# When does extra current make a logic gate faster?

A transistor made of three stacked silicon sheets can deliver more current if its sheets are widened or if the insulating spacers beside its gate are thinned. Both changes also add capacitance, which the current has to charge. The maps below come from a first-order model of such a device at a supply voltage of $V = 0.65$ V. They show current and capacitance, but the switching delay can be worked out from them.

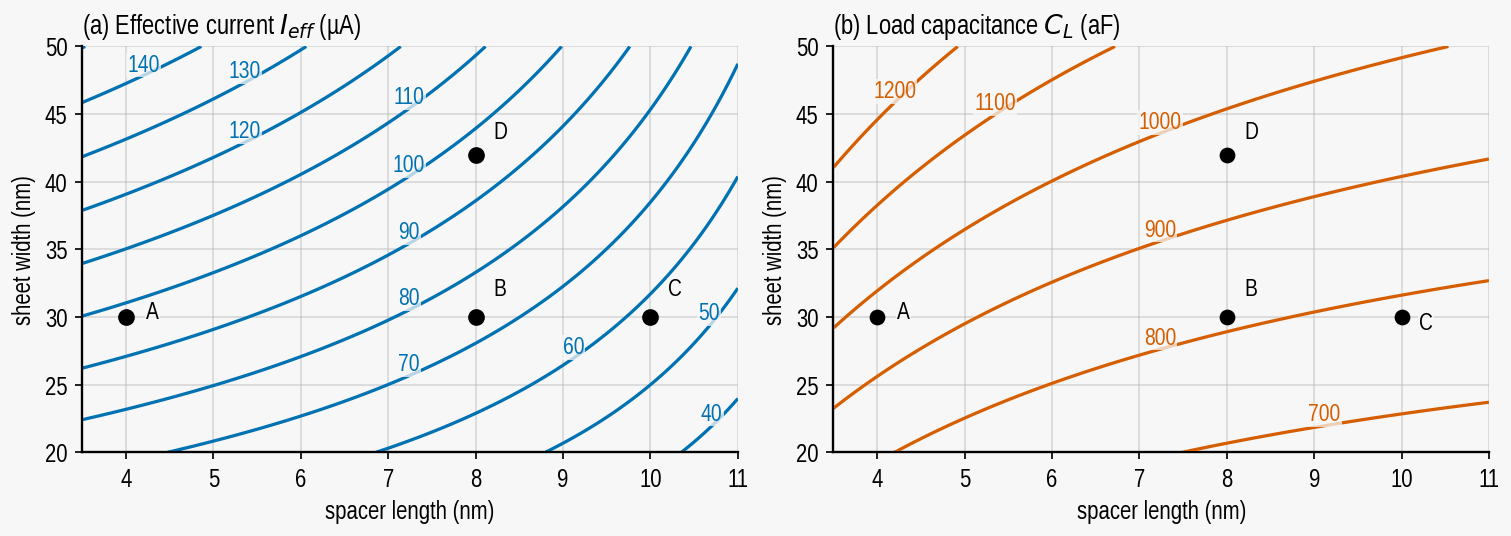

**The delay.** Let $I$ be the effective current and $C$ the load capacitance. Count the gate as switched when its output has moved by $V/2$. That takes a charge $CV/2$, so

$$t=\frac{CV}{2I}.$$

Conveniently, 1 aF·V/µA is 1 ps.

**Claim.** Suppose a design change adds current $\Delta I>0$ and capacitance $\Delta C$. The delay falls exactly when

$$\frac{\Delta C}{\Delta I}<\frac{C}{I}.$$

**Proof.** Subtract the old ratio from the new one:

$$\frac{C+\Delta C}{I+\Delta I}-\frac{C}{I}=\frac{I\,\Delta C-C\,\Delta I}{I\,(I+\Delta I)}.$$

The denominator is positive, so the sign is that of $I\,\Delta C-C\,\Delta I$. This is negative exactly when $\Delta C/\Delta I<C/I$. ∎

So $C/I$ is the highest price, in attofarads per microampere, worth paying for more current.

**Test 1: wider sheets.** At B, read about 74 µA in panel (a) and 810 aF in panel (b). The price limit is $810/74\approx10.9$ aF/µA, and the delay is $10.9\times0.325\approx3.5$ ps. Moving up to D adds about 23 µA and 150 aF, a price of only 6.5 aF/µA. The delay must fall, and D's own values, 97 µA and 960 aF, give 3.2 ps.

Now find A, which has B's width but a thinner spacer. Compare its place between the contours with D's, in both panels. You can name its delay without another calculation.

**Test 2: ever thinner spacers.** Follow the 30 nm width line left from a spacer length of 5 nm, where the maps give about 92 µA and 905 aF. The price limit here is 9.8 aF/µA. At the left edge of panel (a), a blue contour meets your line almost exactly; trace it to its label to get the new current. Panel (b) gives about 1010 aF there, so 105 aF have been added. Divide by the current gained: the price is about 13 aF/µA. The current has risen, yet the gate has become slower.

The reason lies in two different laws. Thinning the spacer brings gate and contact closer together, and the capacitance between them grows roughly as one over their distance. The current gains mainly because the contact gets longer within the fixed transistor spacing, and each further nanometre of contact lowers the resistance by less.

Time and hardware: the run behind this took 0.12 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
